VALLEY SPLITTING AT AN IMPENETRABLE BURIED-OXIDE INTERFACE

PROBLEM

A silicon film lies on a buried oxide made by oxygen implantation (SIMOX). A positive back gate below the buried oxide draws electrons against the lower film surface. The z axis points from this surface, z = 0, into the film. A front gate above the film is charged negatively. Its field also presses the electrons against the buried oxide.

The film is modelled as follows.

• Two conduction-band valleys have their minima at +k₀ and −k₀ on the z axis. They are related by time reversal and have the same masses. Other valleys are left out, and so is spin-orbit coupling.
• The potential energy V(z) is the Hartree potential, without image terms. It is smooth enough that it does not couple the valleys. Coupling takes place at the interface z = 0, which no current crosses.
• The envelope vanishes before it reaches the upper film surface, so the film may be treated as the half-space z > 0.
• The film is undoped, and there is no fixed charge in it or between it and the front gate.
• The temperature is zero, and the electrons occupy the lowest subband, which the interface splits in two.

Data:

Electron density: N_s = 2 × 10¹² cm⁻²
Negative charge on the front gate, in elementary charges per area: N_depl = 6 × 10¹² cm⁻²
Relative permittivity of the film (assumed): ε_r = 12
Intervalley reflection length of the interface (assumed): |α| = 0.15 nm
Mass along z (assumed): m = 0.9 mₑ
Mass in the plane (assumed): m_t = 0.2 mₑ

The symbol N_depl is used because the front-gate charge enters in the same way as depletion charge behind an inversion layer. The elementary charge is e > 0, and ε = ε_r ε₀.

(a) Show that the interface acts on two combinations of the valleys as hard walls whose positions differ by 2|α|.
(b) Derive the valley splitting E_v to first order in |α|, and express it through the charge densities.
(c) Evaluate E_v. Compare it with a direct solution of the boundary condition in a linear potential of the same mean slope.
(d) Call the splitting giant if it leaves the upper valley level empty. Decide whether it is giant here, and find the density N_c at which the upper level starts to fill when N_depl is held fixed.

SOLUTION

(a) Two displaced walls

Near the band minima the wave function is

ψ = F₊(z) u(z) exp(ik₀z) + F₋(z) u*(z) exp(−ik₀z),

where u is the lattice-periodic function at +k₀, and the motion in the plane has been separated off. Collect the envelopes in a column F = (F₊, F₋). At low energy the interface is described by a linear, energy-independent relation between F and its slope F′ = dF/dz:

F(0) = −Λ F′(0).

Here Λ is a 2 × 2 matrix with the dimension of length. Two conditions fix its form.

First, the envelope current (ħ/m) Im(F†F′) must vanish at z = 0 for every F′(0). Inserting the boundary condition gives Im(F′†Λ†F′) = 0, so Λ is Hermitian.

Second, complex conjugation of ψ turns (F₊, F₋) into (F₋*, F₊*). The conjugate wave must obey the same boundary condition, so the two diagonal elements of Λ are equal. Hence

Λ = [[a, α], [α*, a]], with a real and α = |α| exp(iθ).

The meaning of α follows from reflection. Let V = 0 near the interface and write F = A exp(−iqz) + B exp(iqz), with incoming amplitudes A and outgoing amplitudes B. The boundary condition gives

B = −(1 + iqΛ)⁻¹(1 − iqΛ) A ≈ (−1 + 2iqΛ) A,

where the last form holds to first order in q. The amplitude for reflection into the other valley therefore has magnitude 2q|α|.

The eigenvectors of Λ are c± = (1, ±exp(−iθ))/√2, with eigenvalues

λ± = a ± |α|.

Setting F = c± f(z) leaves one scalar condition for each combination, f(0) = −λ± f′(0). The standing wave that satisfies it is f ∝ sin(qz − arctan(qλ±)). Its node, continued to the interface region, lies at z = arctan(qλ±)/q, which tends to λ± as q → 0. Each combination thus sees a hard wall at λ±. The two walls are 2|α| apart, and a moves both together.

(b) From wall displacement to energy

Let f₀ be the real, normalised ground state for a hard wall at z = 0, with energy E₀:

−(ħ²/2m) f₀″ + V f₀ = E₀ f₀, f₀(0) = 0.

Let f be the state that obeys f(0) = −λ f′(0) in the same potential, has energy E, and goes over into f₀ as λ → 0. Multiply the equation for f by f₀ and the equation for f₀ by f, subtract, and integrate over z > 0. The potential terms cancel, and the kinetic terms leave a contribution from z = 0:

(E − E₀) ∫ f₀ f dz = (ħ²/2m) [f₀(0) f′(0) − f₀′(0) f(0)] = λ (ħ²/2m) f₀′(0) f′(0).

To first order in λ, f may be replaced by f₀ in the integral and in f′(0):

E − E₀ = λ (ħ²/2m) [f₀′(0)]².

The slope at the wall is related to the mean force. Multiply the equation for f₀ by f₀′ and integrate over z > 0. Since f₀ vanishes at both ends,

(ħ²/4m) [f₀′(0)]² − ½ ∫ (dV/dz) f₀² dz = 0,

and therefore

(ħ²/2m) [f₀′(0)]² = ⟨dV/dz⟩.

The energy shift is λ⟨dV/dz⟩. It is positive for λ > 0, where the wall moves into the film and up the potential slope. Taking the difference between λ₊ and λ₋ removes a:

E_v = 2|α| ⟨dV/dz⟩.

The displacement of the walls also changes the electron density, and with it the Hartree potential. This change is of first order in Λ and is common to both levels, so it does not alter their difference to first order.

The mean slope follows from Gauss's law. Apply it to a box that reaches from a plane z in the film to the interior of the front gate, where the field is zero. The box holds the front-gate charge and the electrons above z. With the density N_s f₀² to zeroth order in Λ,

dV/dz = (e²/ε) [N_depl + N_s P(z)], P(z) = ∫ f₀(z′)² dz′ from z to ∞.

Because dP/dz = −f₀², the average of P is

∫ f₀² P dz = −∫ P (dP/dz) dz = ½ [P(0)² − P(∞)²] = ½.

The result is

E_v = 2|α| ⟨dV/dz⟩ = 2|α| e² (N_depl + N_s/2)/ε.

At given |α| and given charge densities the mass m does not appear.

(c) Numbers

The electrostatic factor is

e²/ε = 1510 meV nm.

The effective charge density is

N_depl + N_s/2 = 7.00 × 10¹² cm⁻² = 0.0700 nm⁻².

Their product is the mean slope:

⟨dV/dz⟩ = 1510 meV nm × 0.0700 nm⁻² = 106 meV/nm.

This lies midway between the slope at the interface, 121 meV/nm, and the slope above the electron layer, 90.5 meV/nm. The splitting is

E_v = 2 × 0.15 nm × 106 meV/nm = 31.7 meV.

For the comparison take V = pz with p = ⟨dV/dz⟩, and set a = 0. The natural length is

ℓ = (ħ²/2mp)^(1/3) = 0.737 nm.

The solution that decays into the film is f ∝ Ai(z/ℓ − x), where Ai is the Airy function and the energy is E = pℓx. The boundary condition becomes

Ai(−x) ± (|α|/ℓ) Ai′(−x) = 0, with |α|/ℓ = 0.203.

The roots that go over into the hard-wall ground level as |α| → 0 are x₊ = 2.535 for the upper sign and x₋ = 2.141 for the lower. They give

pℓ(x₊ − x₋) = 30.7 meV.

This is 3.0 percent below the first-order result for the same slope.

(d) Is the splitting giant?

Take Λ to be independent of the motion in the plane. Each valley level then has, with two spin directions, the density of states m_t/(πħ²) per area. If all electrons are in the lower level, the Fermi energy measured from its bottom is

E_F = πħ²N_s/m_t = 1200 meV nm² × 0.0200 nm⁻² = 23.9 meV.

This is smaller than E_v = 31.7 meV. The upper level is empty, and the splitting is giant in the sense defined above.

The upper level starts to fill when E_F = E_v:

πħ²N_c/m_t = 2|α| (e²/ε)(N_depl + N_c/2).

Collecting the terms in N_c gives

N_c = 2|α| (e²/ε) N_depl / [πħ²/m_t − |α| e²/ε].

The two terms in the bracket are 1200 meV nm² and 226 meV nm². The bracket is positive, and

N_c = 2.80 × 10¹² cm⁻².

Below this density all electrons occupy one valley combination. Since N_c is proportional to N_depl, a stronger front-gate field widens the range of densities with a single occupied valley level.

The electron density N_s is varied in the plot of E_v and of E_F, the Fermi energy for all electrons in the lower level, with N_depl = 6 × 10¹² cm⁻², |α| = 0.15 nm, ε_r = 12 and m_t = 0.2 mₑ held fixed. Both energies rise linearly, but E_v starts from a finite value set by the front-gate charge, while E_F starts from zero and rises more steeply. They cross at N_c, and to the left of the crossing the upper valley level is empty.

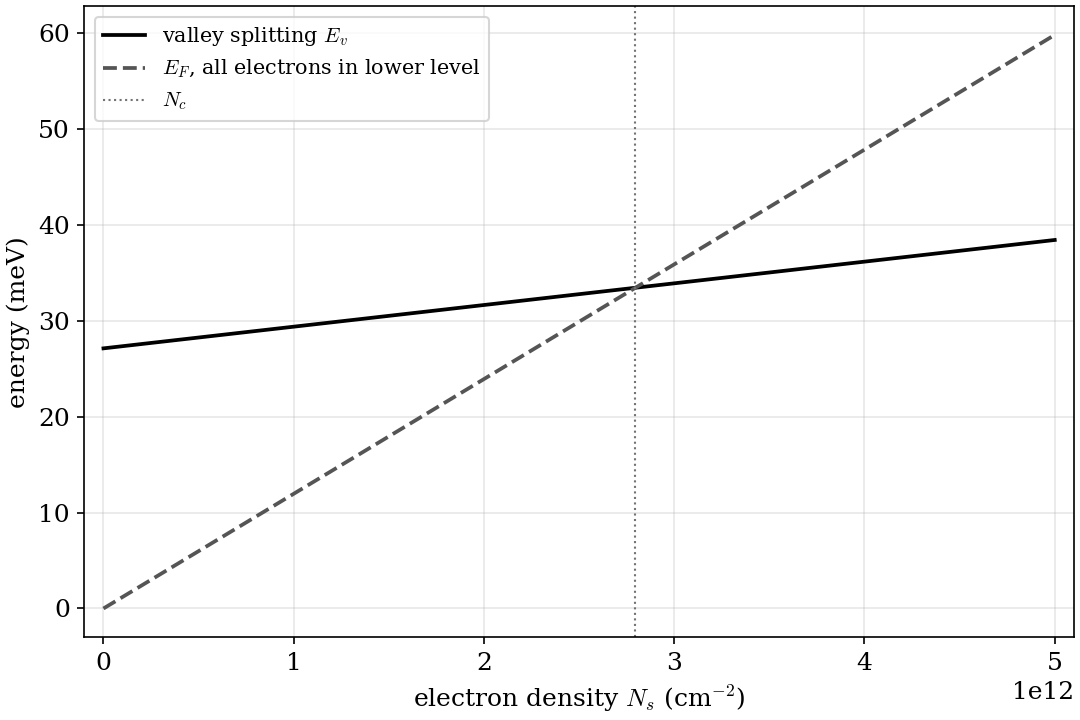

RESULT

E_v = 2|α| e² (N_depl + N_s/2)/ε = 31.7 meV for the model film, with the upper valley level empty up to N_c = 2.80 × 10¹² cm⁻².